Dear colleague,

The conductance of an undepleted boron-doped channel has a single maximum in temperature when hole freeze-out competes with a mobility that falls as T^(−s). The maximum lies where the logarithmic slope of the hole density equals s. Below I derive that slope from the ionisation balance, show that the stationary point is a maximum and the only one, and evaluate it for a strongly compensated channel.

PREMISES AND CONVENTIONS

(a) The channel has length L, width w and thickness d, all independent of temperature. It is uniformly doped, and its full thickness is undepleted and electrically neutral. G denotes its conductance at small drain bias, without the contacts.

(b) Holes alone carry the current. Their mobility is μ = μ₀ (T/T₀)^(−s), with constants μ₀, T₀ and s > 0.

(c) Boron forms NA acceptors per volume, with one level at energy Ea above the valence-band edge. There are ND compensating donors per volume, with 0 < ND < NA. Each donor has lost one electron and carries one positive charge at every temperature considered. Conduction-band electrons are left out of the charge balance.

(d) The valence band is parabolic with a constant density-of-states mass m, and the holes obey Boltzmann statistics. The degeneracy factor g is the statistical weight of a neutral acceptor divided by that of an ionised one. Both g and Ea are constant.

I write k for Boltzmann's constant, h for Planck's constant, e for the elementary charge, p for the hole density and N = NA − ND for the net acceptor density. All logarithms are natural.

STEP 1. THE IONISATION EQUATION

Let EF be the Fermi level and EV the valence-band edge. Boltzmann statistics give

p = Nv exp[−(EF − EV)/kT], with Nv = 2 (2π m kT/h²)^(3/2).

An acceptor is either neutral, with a bound hole, or ionised, with an extra electron. The equilibrium ratio of the two populations is

(neutral)/(ionised) = g exp[(EV + Ea − EF)/kT].

The first relation gives exp[(EV − EF)/kT] = p/Nv. Inserting this removes the Fermi level:

(neutral)/(ionised) = p/K, with K(T) = (Nv/g) exp(−Ea/kT).   (1)

Neutrality requires the negative charge on the acceptors to balance the holes and the positive donors. The ionised acceptor density is therefore p + ND, and the neutral density is NA − (p + ND) = N − p. Equation (1) becomes

p (p + ND)/(N − p) = K(T).   (2)

This is the compensated ionisation equation. Multiplied out, it reads

p² + (ND + K) p − K N = 0.

The product of its two roots is −KN < 0, so exactly one root is positive:

p = ½ [−(ND + K) + √((ND + K)² + 4KN)].   (3)

At p = N the quadratic has the value N² + ND N > 0, so the positive root lies below N. Both populations in (2) are thus positive.

STEP 2. THE SLOPE OF THE HOLE DENSITY

Take the logarithm of (2):

ln p + ln(p + ND) − ln(N − p) = ln K.

Now differentiate with respect to ln T. On the left, the chain rule gives

d ln(p + ND)/d ln p = p/(p + ND),
−d ln(N − p)/d ln p = +p/(N − p).

On the right, Nv is proportional to T^(3/2) and contributes 3/2. The exponential contributes T d(−Ea/kT)/dT = +Ea/kT. Hence

B · d ln p/d ln T = 3/2 + Ea/kT,

B = 1 + p/(p + ND) + p/(N − p).

Calling the slope λ, we have

λ(T) = d ln p/d ln T = (3/2 + Ea/kT)/B.   (4)

The three terms of B have separate origins. The 1 comes from the free holes in the mass-action product, the second term from the ionised acceptors that accompany them, and the third from the depletion of the neutral acceptors.

STEP 3. THE STATIONARY CONDITION

For the uniform, undepleted channel

G = e μ p w d/L.

Since e, w, d and L do not depend on temperature,

d ln G/d ln T = λ(T) − s.   (5)

G is positive, so it is stationary exactly where this derivative vanishes. With N = NA − ND written out, the condition is

s = (3/2 + Ea/kT)/[1 + p/(p + ND) + p/(NA − ND − p)],   (6)

where p is the function of temperature given by (3). The mobility prefactor and the channel dimensions have dropped out.

STEP 4. ONE STATIONARY POINT, AND IT IS A MAXIMUM

First, λ falls steadily with temperature. Differentiating B at fixed doping gives

B′ = dB/dp = ND/(p + ND)² + N/(N − p)² > 0.

Because dp/d ln T = pλ, the quotient rule applied to (4) yields

dλ/d ln T = −[Ea/kT + λ² p B′]/B < 0.   (7)

Second, λ passes through every positive value. As T → 0, K → 0. Equation (2) implies p ND < K N, so p → 0 and B → 1, while Ea/kT grows without bound. Thus λ → ∞. As T → ∞ within the model, K → ∞. Equation (2) implies N − p < N NA/K, so p → N and B → ∞, while the numerator of (4) tends to 3/2. Thus λ → 0.

A continuous, strictly decreasing function that runs from ∞ to 0 equals s at exactly one temperature, Tm. By (5), G rises below Tm and falls above it. Equation (6) therefore locates the global maximum of the model conductance for every s > 0.

The sharpness of the maximum follows from (7) with λ = s. Define

C = [Ea/kTm + s² p B′]/B, evaluated at Tm.   (8)

Then, to second order in ln(T/Tm),

ln[G(T)/G(Tm)] = −½ C [ln(T/Tm)]².

STEP 5. WHAT COMPENSATION DOES TO THE MAXIMUM

Equation (2) gives p/(N − p) = K/(p + ND), so that

B = 1 + (p + K)/(p + ND).

Equation (1) gives the ionised density as p + ND = NA K/(p + K). Combining the two,

B = 1 + (p + K)²/(K NA).   (9)

Hold T and NA fixed and raise ND. In the balance p + ND = NA K/(p + K), the left side increases with p and the right side decreases with p. A larger ND therefore moves the crossing to a smaller p. By (9), B then falls, and by (4), λ rises at every temperature. Since λ decreases with T, it reaches the value s at a higher temperature. At fixed boron concentration, more compensation moves the conductance maximum upward in temperature.

The same monotonic slope shows the effect of the mobility exponent: a larger s is met at a lower temperature.

The uncompensated channel, ND = 0, fits the same argument. There B = 2 + p/(NA − p), which tends to 2 as T → 0, so λ again runs from ∞ to 0 and the maximum is again unique.

STEP 6. A FORM READY FOR EVALUATION

Divide all densities by NA and set r = ND/NA, y = p/NA and κ = K/NA. Equations (3) and (6) become

y = ½ [−(r + κ) + √((r + κ)² + 4κ(1 − r))],

s = (3/2 + Ea/kT)/[1 + y/(y + r) + y/(1 − r − y)].

For given r, NA, Ea, g, m and s, the second line has temperature as its one unknown. Its right side decreases with T, so a bracketing root search finds Tm.

NUMERICAL ILLUSTRATION: ND/NA = 0.3

Take a model channel with NA = 10¹⁷ cm⁻³ and ND = 3.00 × 10¹⁶ cm⁻³. The remaining parameters are assumed: Ea = 0.35 eV, g = 4, m = 0.8 free-electron masses and s = 2. The results below belong to this model. The mobility law is applied from 300 K upward.

The root of the stationary condition is

Tm = 803 K.

At this temperature the quantities in the derivation are

Ea/kTm = 5.06
K = 1.25 × 10¹⁷ cm⁻³
p = 4.39 × 10¹⁶ cm⁻³
p/(p + ND) = 0.594
p/(N − p) = 1.69
B = 3.28

The numerator of (6) is 3/2 + Ea/kTm = 6.56. Divided by B, it gives 2, the assumed exponent s. The largest term of B is p/(N − p), so the depletion of neutral acceptors contributes most to B at the maximum.

The Fermi level lies kTm ln(Nv/p) = 7.49 kTm above the valence-band edge. This is more than 3 kTm, in keeping with the Boltzmann premise.

The slopes on either side confirm the character of the point. At 700 K, λ = 3.17, which exceeds s, and G is 0.926 of its maximum. At 900 K, λ = 1.27, which is below s, and G is 0.957 of its maximum. The curvature coefficient from (8) is C = 7.36.

Relative to 300 K, the hole density at Tm is larger by a factor of 3180, while the mobility is multiplied by 0.140. Their product makes the peak conductance 445 times the conductance at 300 K.

Finally, remove the donors and keep every other parameter. The maximum then lies at 757 K. In this model, compensation at ND/NA = 0.3 raises the temperature of maximum conductance by 45.4 K, in the direction derived in Step 5.

Both slope curves fall steadily and cross the level s = 2 once, the compensated channel at the higher temperature. Plotted is λ(T) from (4) for ND/NA = 0.3 and for ND = 0, with NA = 10¹⁷ cm⁻³, Ea = 0.35 eV, g = 4 and m = 0.8 free-electron masses held fixed. The vertical lines mark the two conductance maxima.

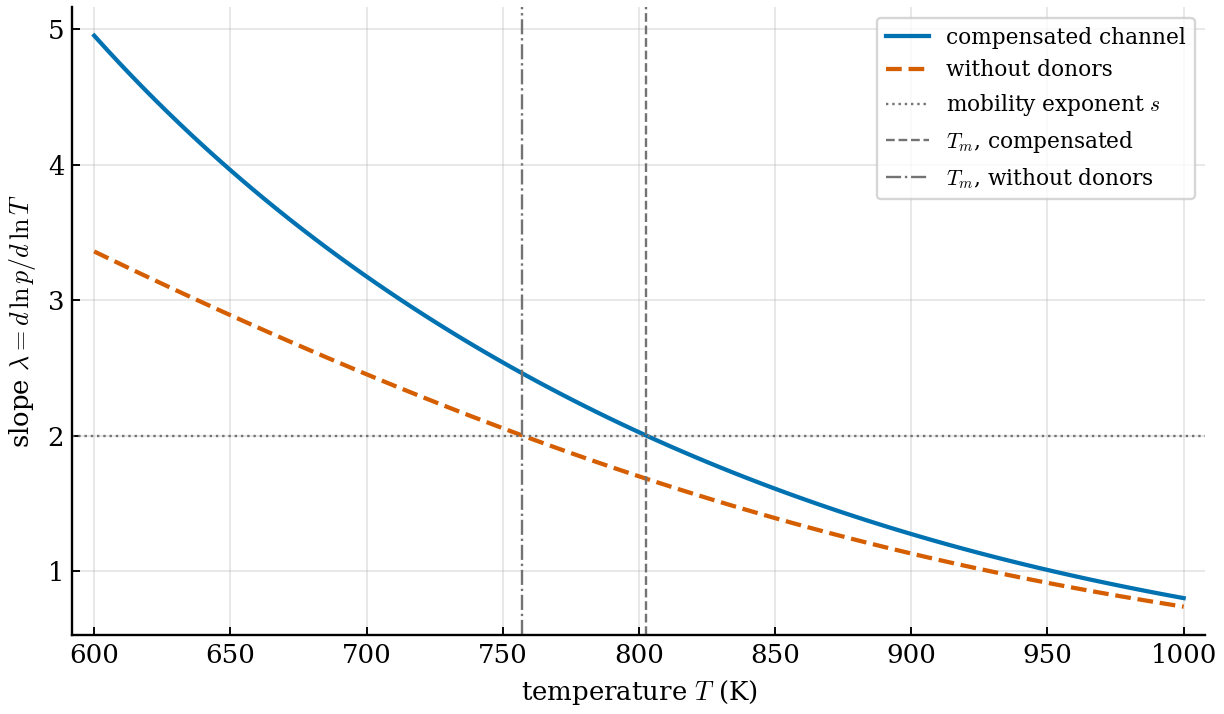

